# Mixed-mode conversion caused by intra-pair skew

A differential pair carries its signal as the difference between the voltages on two lines. If the lines have unequal delays, two waveforms that enter as opposites need not leave as opposites, and part of the signal arrives as a common-mode wave. For two matched, uncoupled, lossless lines with delay difference $\tau$, the differential transmission at frequency $f$ has magnitude $|\cos(\pi f\tau)|$, and the transmission from differential to common mode has magnitude $|\sin(\pi f\tau)|$.

## 1. Premises and conventions

The pair consists of two lines, P and N, that share a reference conductor, called ground. End 1 faces the transmitter and end 2 faces the receiver, so the network has four single-ended ports: 1P, 1N, 2P and 2N. Each port voltage is measured against ground, and each port current is counted positive into the line.

The derivation rests on four premises.

1. **Lossless lines.** Each line is uniform and obeys the telegrapher's equations with a frequency-independent inductance $L'$ and capacitance $C'$ per unit length, and with no series resistance or shunt conductance. The two lines may differ in length and in wave velocity.
2. **No coupling.** The mutual inductance and mutual capacitance between the lines are zero.
3. **Equal impedances.** Both lines have the same real characteristic impedance $Z_0$.
4. **Matched ends.** Each port sees a resistance $Z_0$ to ground. At end 1 this is the internal resistance of a voltage source. Section 7 relaxes this premise at end 2.

Sinusoidal signals are written as peak-value phasors, $v(t)=\mathrm{Re}\,[V e^{j\omega t}]$, with $\omega=2\pi f$ and $f\ge 0$. A delay $T$ therefore multiplies a phasor by $e^{-j\omega T}$, and the mean power entering a port is $\tfrac12\mathrm{Re}\,(VI^*)$. A wave ratio $S$ is expressed in decibels as $20\log_{10}|S|$.

The incident wave $a$ and the outgoing wave $b$ at a single-ended port are defined by

$$
a=\frac{V+Z_0I}{2\sqrt{Z_0}},\qquad b=\frac{V-Z_0I}{2\sqrt{Z_0}}. \tag{1}
$$

Adding and subtracting these definitions gives $V=\sqrt{Z_0}\,(a+b)$ and $I=(a-b)/\sqrt{Z_0}$. In the product $VI^*=(a+b)(a-b)^*$ the cross terms $ba^*-ab^*$ are purely imaginary, so

$$
\tfrac12\mathrm{Re}\,(VI^*)=\tfrac12|a|^2-\tfrac12|b|^2. \tag{2}
$$

A load $Z_0$ imposes $V=-Z_0I$, which makes $a=0$. A source of open-circuit voltage $E$ behind $Z_0$ imposes $V=E-Z_0I$, which makes $a=E/(2\sqrt{Z_0})$ whatever wave returns to it. By (2), the largest power this source can deliver, its available power, is $\tfrac12|a|^2$.

With line delays $T_P$ and $T_N$, define the mean delay $T$, the intra-pair skew $\tau$ and the skew angle $\theta$:

$$
T=\frac{T_P+T_N}{2},\qquad \tau=T_N-T_P,\qquad \theta=\frac{\omega\tau}{2}=\pi f\tau. \tag{3}
$$

Positive skew means that line N has the longer delay. The two lines differ in phase delay by $2\theta$.

## 2. Scattering by the two separate lines

Take one line of length $\ell$, with $z$ running from end 1 to end 2 and the current $I(z)$ counted in the direction of increasing $z$. By premise 1,

$$
\frac{dV}{dz}=-j\omega L'I,\qquad \frac{dI}{dz}=-j\omega C'V. \tag{4}
$$

Differentiating the first equation and inserting the second gives $d^2V/dz^2=-\beta^2V$ with $\beta=\omega\sqrt{L'C'}$. Solving for $V$, and then taking $I$ from the first equation, yields

$$
V(z)=V^+e^{-j\beta z}+V^-e^{j\beta z},\qquad
I(z)=\frac{V^+e^{-j\beta z}-V^-e^{j\beta z}}{Z_0}, \tag{5}
$$

where $Z_0=\sqrt{L'/C'}$ and the constants $V^+$ and $V^-$ are the forward and backward amplitudes.

At end 1 the port current is $I(0)$, so (1) gives $a_1=V^+/\sqrt{Z_0}$ and $b_1=V^-/\sqrt{Z_0}$. At end 2 the port current is $-I(\ell)$, because it is counted into the line. There (1) gives $a_2=V^-e^{j\beta\ell}/\sqrt{Z_0}$ and $b_2=V^+e^{-j\beta\ell}/\sqrt{Z_0}$. Eliminating $V^+$ and $V^-$ leaves

$$
b_2=e^{-j\beta\ell}a_1,\qquad b_1=e^{-j\beta\ell}a_2. \tag{6}
$$

The line reflects nothing. Since $\beta\ell=\omega\ell/u$ with the wave velocity $u=1/\sqrt{L'C'}$, it delays a wave in either direction by $\ell/u$. This is the delay called $T_P$ for line P and $T_N$ for line N.

By premise 2, a wave on one line produces no wave on the other. By premise 3, equation (6) holds for both lines with the same reference impedance. Collect the waves at end $i$ into the columns $\mathbf a_i=(a_{iP},a_{iN})^{\mathsf T}$ and $\mathbf b_i=(b_{iP},b_{iN})^{\mathsf T}$. The four-port is then described by

$$
\mathbf b_2=D\,\mathbf a_1,\qquad \mathbf b_1=D\,\mathbf a_2,\qquad
D=\begin{pmatrix}p&0\\0&n\end{pmatrix}, \tag{7}
$$

with $p=e^{-j\omega T_P}$ and $n=e^{-j\omega T_N}$.

## 3. Differential and common-mode waves

At either end, define the differential (d) and common-mode (c) voltages and currents by

$$
V_d=V_P-V_N,\quad I_d=\frac{I_P-I_N}{2},\quad
V_c=\frac{V_P+V_N}{2},\quad I_c=I_P+I_N. \tag{8}
$$

When $V_dI_d^*$ and $V_cI_c^*$ are multiplied out and added, the mixed products $V_PI_N^*$ and $V_NI_P^*$ cancel:

$$
V_dI_d^*+V_cI_c^*=V_PI_P^*+V_NI_N^*. \tag{9}
$$

The total power is thus the sum of a differential power and a common-mode power.

For waves travelling into the pair, $V_P=Z_0I_P$ and $V_N=Z_0I_N$. Inserting these relations into (8) gives $V_d=2Z_0I_d$ and $V_c=(Z_0/2)I_c$. We therefore take $Z_d=2Z_0$ and $Z_c=Z_0/2$ as the reference impedances of the two modes, and define the modal waves in the pattern of (1):

$$
\begin{aligned}
a_d&=\frac{V_d+Z_dI_d}{2\sqrt{Z_d}}
=\frac{(V_P+Z_0I_P)-(V_N+Z_0I_N)}{2\sqrt{2Z_0}}=\frac{a_P-a_N}{\sqrt2},\\
a_c&=\frac{V_c+Z_cI_c}{2\sqrt{Z_c}}
=\frac{(V_P+Z_0I_P)+(V_N+Z_0I_N)}{2\sqrt{2Z_0}}=\frac{a_P+a_N}{\sqrt2}.
\end{aligned} \tag{10}
$$

Reversing the signs of the currents gives the same relations for the outgoing waves. Both sets are therefore transformed by one matrix:

$$
\begin{pmatrix}a_d\\a_c\end{pmatrix}=U\mathbf a,\qquad
\begin{pmatrix}b_d\\b_c\end{pmatrix}=U\mathbf b,\qquad
U=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}. \tag{11}
$$

The rows of $U$ are real and orthonormal, so $U^{-1}=U^{\mathsf T}$. The modal voltages follow from the modal waves as in Section 1:

$$
V_d=\sqrt{2Z_0}\,(a_d+b_d),\qquad V_c=\sqrt{Z_0/2}\,(a_c+b_c). \tag{12}
$$

A mixed-mode scattering parameter $S_{xyik}$ is the wave of mode $x$ leaving end $i$, divided by the wave of mode $y$ entering end $k$, with the other three incident waves set to zero. In particular, $S_{dd21}$ is the differential transmission, and $S_{cd21}$ is the common-mode output per unit differential input.

## 4. The mixed-mode scattering matrix

Multiply $\mathbf b_2=D\,\mathbf a_1$ from the left by $U$ and insert $U^{\mathsf T}U=1$ after $D$. This gives $U\mathbf b_2=H\,(U\mathbf a_1)$, where the modal transmission matrix is

$$
H=UDU^{\mathsf T}
=\frac12\begin{pmatrix}p&-n\\p&n\end{pmatrix}\begin{pmatrix}1&1\\-1&1\end{pmatrix}
=\frac12\begin{pmatrix}p+n&p-n\\p-n&p+n\end{pmatrix}. \tag{13}
$$

Each mode is transmitted with the average of the two line transmissions, and is converted into the other mode with half their difference.

From (3), $T_P=T-\tau/2$ and $T_N=T+\tau/2$. Hence $p=e^{-j\omega T}e^{j\theta}$ and $n=e^{-j\omega T}e^{-j\theta}$. Euler's formulas $e^{j\theta}+e^{-j\theta}=2\cos\theta$ and $e^{j\theta}-e^{-j\theta}=2j\sin\theta$ turn (13) into

$$
H=e^{-j\omega T}\begin{pmatrix}\cos\theta&j\sin\theta\\ j\sin\theta&\cos\theta\end{pmatrix}. \tag{14}
$$

By (7), the same matrix carries waves from end 2 to end 1, and all reflection entries vanish. The complete mixed-mode description is

$$
\begin{pmatrix}b_{d1}\\b_{c1}\\b_{d2}\\b_{c2}\end{pmatrix}
=e^{-j\omega T}
\begin{pmatrix}
0&0&\cos\theta&j\sin\theta\\
0&0&j\sin\theta&\cos\theta\\
\cos\theta&j\sin\theta&0&0\\
j\sin\theta&\cos\theta&0&0
\end{pmatrix}
\begin{pmatrix}a_{d1}\\a_{c1}\\a_{d2}\\a_{c2}\end{pmatrix}. \tag{15}
$$

The first column contains $S_{dd21}=e^{-j\omega T}\cos\theta$ and $S_{cd21}=je^{-j\omega T}\sin\theta$. Taking magnitudes gives the result:

$$
\boxed{\;|S_{dd21}|=|\cos(\pi f\tau)|,\qquad |S_{cd21}|=|\sin(\pi f\tau)|\;} \tag{16}
$$

Equations (15) and (16) hold at every frequency at which premises 1 to 3 hold, with no restriction on the size of $\theta$. The magnitudes are independent of the mean delay, of $Z_0$ and of the sign of the skew. The second column of (15) shows that $S_{dc21}=S_{cd21}$, so common-mode interference entering the pair is converted into a differential wave with the same coefficient.

## 5. Consequences in the frequency domain

### Power gain

Drive ports 1P and 1N with open-circuit voltages $+V_{\rm in}$ and $-V_{\rm in}$ under premise 4. Then (10) gives $a_{d1}=V_{\rm in}/\sqrt{2Z_0}$ and $a_{c1}=0$, and the matched loads make $a_{d2}=a_{c2}=0$. By (12), $V_{\rm in}$ is also the differential voltage at end 1. The available power is $P_{\rm av}=\tfrac12|a_{d1}|^2=|V_{\rm in}|^2/(4Z_0)$.

The transducer gain into a mode is the power that this mode delivers to the load, divided by $P_{\rm av}$. The delivered powers are $\tfrac12|b_{d2}|^2$ and $\tfrac12|b_{c2}|^2$, so

$$
G_d=\cos^2(\pi f\tau),\qquad G_c=\sin^2(\pi f\tau),\qquad G_d+G_c=1. \tag{17}
$$

Between its differential ports the pair is a matched two-port with insertion loss $-10\log_{10}G_d$ in decibels. The lines dissipate none of the missing power: all of it reaches the loads in the common mode.

### Frequencies of full conversion

For $\tau\ne0$, the gain $G_d$ vanishes and $G_c$ equals 1 when $|\theta|$ is an odd multiple of $\pi/2$, that is, at

$$
f_k=\frac{2k+1}{2|\tau|},\quad k=0,1,2,\dots,\qquad f_0=\frac{1}{2|\tau|}. \tag{18}
$$

At the lowest of these frequencies, $f_0$, the skew is half a period. Two sinusoids that start in antiphase then arrive in phase, and their difference is zero. The power divides equally between the modes at $f_0/2=1/(4|\tau|)$, where $|\theta|=\pi/4$. The conversion vanishes at integer multiples of $1/|\tau|$, where the skew is a whole number of periods.

Equation (17) divides the available power between the two modes, and the figure shows the gains $G_d$ and $G_c$ against frequency for a skew of 2 ps. The curves cross at $f_0/2$, here 125 GHz, and all the power arrives in the common mode at $f_0$, here 250 GHz. At 500 GHz the skew is one full period, and the output is purely differential again.

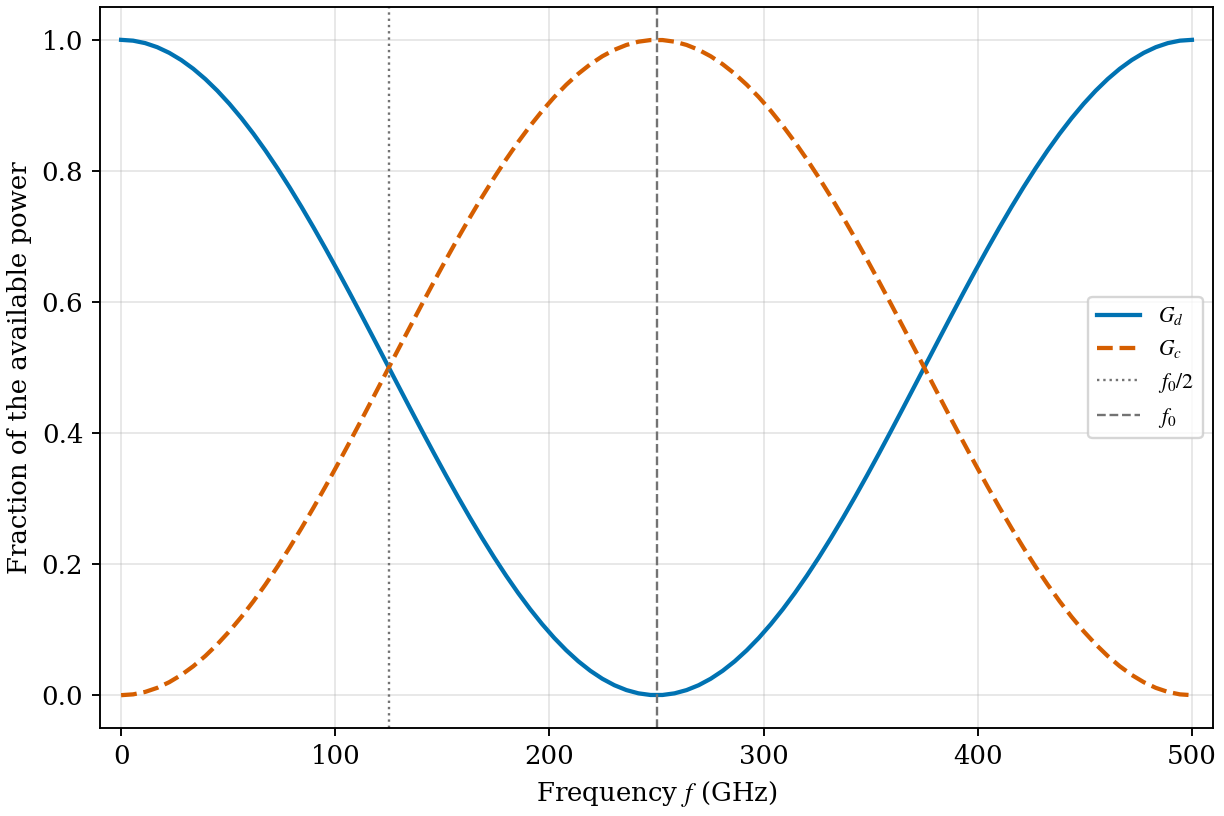

Below $f_0$ the cosine is positive, so the phase of $S_{dd21}$ is $-\omega T$. In this band the differential signal has the constant group delay $T$ and an amplitude that falls with frequency.

### Output voltages

With $a_{d2}=a_{c2}=0$, equations (12) and (15) give

$$
V_{d2}=V_{\rm in}\,e^{-j\omega T}\cos\theta,\qquad
V_{c2}=\frac j2\,V_{\rm in}\,e^{-j\omega T}\sin\theta. \tag{19}
$$

The factor $1/2$ is $\sqrt{Z_c/Z_d}$. The voltage ratio $V_{c2}/V_{\rm in}$ is therefore half the wave ratio $S_{cd21}$. For $0<\theta<\pi/2$ the common-mode output leads the differential output by a quarter of a period.

### A skew budget

The Taylor series $\sin\theta=\theta-\theta^3/6+\dots$ and $\cos\theta=1-\theta^2/2+\dots$ show that the converted amplitude is of first order in the skew, whereas the drop in differential amplitude is of second order.

Suppose that $|S_{cd21}|$ must not exceed a limit $\kappa$, with $0<\kappa<1$, anywhere from zero frequency to $f_{\max}$. As $f$ rises from zero, $|\sin\theta|$ increases and first passes $\kappa$ at $|\theta|=\arcsin\kappa$. The requirement is thus equivalent to

$$
|\tau|\le\tau_{\max}=\frac{\arcsin\kappa}{\pi f_{\max}}. \tag{20}
$$

By (17), a pair that meets this budget has a differential insertion loss of at most $-10\log_{10}(1-\kappa^2)$ decibels in the band. If both lines have the same velocity $u$, then $\tau=(\ell_N-\ell_P)/u$, and the allowed length difference is $u\,\tau_{\max}$.

### Sections in cascade

Connect two sections A and B that satisfy premises 1 to 3 with the same $Z_0$. Neither reflects, so the waves leaving A are the waves entering B, and the overall transmission matrix is $H_BH_A$. Apart from the delay factors, its diagonal entries are $\cos\theta_A\cos\theta_B-\sin\theta_A\sin\theta_B$, and its off-diagonal entries are $j(\sin\theta_A\cos\theta_B+\cos\theta_A\sin\theta_B)$. The addition theorems give

$$
H_BH_A=e^{-j\omega(T_A+T_B)}
\begin{pmatrix}\cos(\theta_A+\theta_B)&j\sin(\theta_A+\theta_B)\\ j\sin(\theta_A+\theta_B)&\cos(\theta_A+\theta_B)\end{pmatrix}. \tag{21}
$$

Skews therefore add with their signs, and the budget (20) applies to their sum. A section with $\tau_B=-\tau_A$ returns the converted wave to the differential mode at every frequency.

## 6. The same result in the time domain

The delays are independent of frequency, so by the shift theorem of the Fourier transform each matched line delays an arbitrary waveform without changing its shape. Let the voltages at ports 1P and 1N be $x(t)/2$ and $-x(t)/2$. The outputs are $x(t-T_P)/2$ and $-x(t-T_N)/2$, and (8) gives

$$
\begin{aligned}
v_{d2}(t)&=\tfrac12\left[x(t-T+\tau/2)+x(t-T-\tau/2)\right],\\
v_{c2}(t)&=\tfrac14\left[x(t-T+\tau/2)-x(t-T-\tau/2)\right].
\end{aligned} \tag{22}
$$

For a sinusoidal $x(t)$ these expressions reproduce (19).

Now let $x$ rise linearly by an amount $A$ in a time $t_r$, and take $0<\tau\le t_r$. The differential edge starts with the earlier copy and ends with the later one, so it lasts $t_r+\tau$. While both copies are rising they differ by $A\tau/t_r$, so the common-mode pulse has the height $A\tau/(4t_r)$. The pulse is a trapezoid with two flanks of duration $\tau$ and a flat top of duration $t_r-\tau$. Its area is its height times $t_r$, which is $A\tau/4$. A slower edge thus lowers the pulse and leaves its area unchanged.

## 7. A receiver that reflects the common mode

Keep the matched source, but let the receiver have a common-mode reflection coefficient $\Gamma_c$. Assume that it remains matched to the differential mode and converts neither mode into the other. Its boundary conditions are then $a_{d2}=0$ and $a_{c2}=\Gamma_c b_{c2}$.

The source fixes $a_{d1}$ and $a_{c1}$ whatever returns to it, so by (15) the waves $b_{d2}$ and $b_{c2}$ keep their previous values. The differential output voltage and the gain $G_d$ are unchanged. By (12), the common-mode voltage becomes

$$
V_{c2}=\frac j2\,(1+\Gamma_c)\,V_{\rm in}\,e^{-j\omega T}\sin\theta. \tag{23}
$$

The reflected wave $a_{c2}=j\Gamma_c e^{-j\omega T}\sin\theta\;a_{d1}$ passes through the skewed pair again. The last column of (15) gives the waves that return to the source:

$$
\frac{b_{d1}}{a_{d1}}=-\Gamma_c\,e^{-2j\omega T}\sin^2\theta,\qquad
\frac{b_{c1}}{a_{d1}}=j\Gamma_c\,e^{-2j\omega T}\sin\theta\cos\theta. \tag{24}
$$

Skew combined with a common-mode reflection thus produces a differential reflection at the transmitter, although the receiver is differentially matched.

A single resistor $2Z_0$ between ports 2P and 2N, with no path to ground, is such a receiver. It imposes $V_d=-2Z_0I_d$ and $I_c=0$, which mean $a_{d2}=0$ and $\Gamma_c=1$. The common-mode voltage is then twice that in (19). The returned fraction of the available power is $\sin^4\theta+\sin^2\theta\cos^2\theta=\sin^2\theta$, which is all of the converted power.

## 8. Numerical illustration: package traces feeding a 56 GHz receiver

Two package traces with a skew of 2 ps feed a receiver with a sinusoidal signal at 56 GHz. We model them as lines that obey premises 1 to 4. The assumed model parameters are an impedance $Z_0$ of 50 Ω, a mean delay of 60 ps, an input amplitude $V_{\rm in}$ of 400 mV and an effective relative permittivity $\varepsilon_{\rm eff}$ of 3.5 on both lines. The last parameter sets the velocity through $u=c_0/\sqrt{\varepsilon_{\rm eff}}$, where $c_0$ is the speed of light in vacuum. All values below belong to this model.

By (3), the skew angle $\theta$ is 0.352 rad, and the two lines differ in phase delay by 40.3°. Equations (16) to (19) give the following values.

| Quantity | Value |
|---|---|
| Differential transmission $\lvert S_{dd21}\rvert$ | 0.939 |
| Differential insertion loss | 0.549 dB |
| Mode conversion $\lvert S_{cd21}\rvert$ | 0.345, or −9.25 dB |
| Differential share of the power, $G_d$ | 88.1 % |
| Common-mode share of the power, $G_c$ | 11.9 % |
| Differential output amplitude | 375 mV |
| Common-mode output amplitude | 68.9 mV |
| Lowest frequency of equal division | 125 GHz |
| Lowest frequency of full conversion, $f_0$ | 250 GHz |

Of the 0.800 mW available, 0.0950 mW arrives in the common mode, although the signal frequency is less than a quarter of $f_0$. If the two grounded loads are replaced by a single 100 Ω resistor across the pair, the differential amplitude stays the same. The common-mode amplitude then rises to 138 mV by (23), and by (24) the transmitter sees a differential reflection of −18.5 dB.

Finally, assume a design requirement that the converted wave lie at least 20 dB below the incident wave up to 56 GHz, so that $\kappa$ is 0.100. Equation (20) allows a skew of 0.569 ps, at which the differential insertion loss is 0.0436 dB. The given skew is 3.51 times this allowance. At the model's velocity it corresponds to a length difference of 0.320 mm, against an allowed 0.0912 mm. Lengthening the shorter trace by at least 0.229 mm and at most 0.412 mm meets the requirement, and lengthening it by 0.320 mm removes the conversion at every frequency.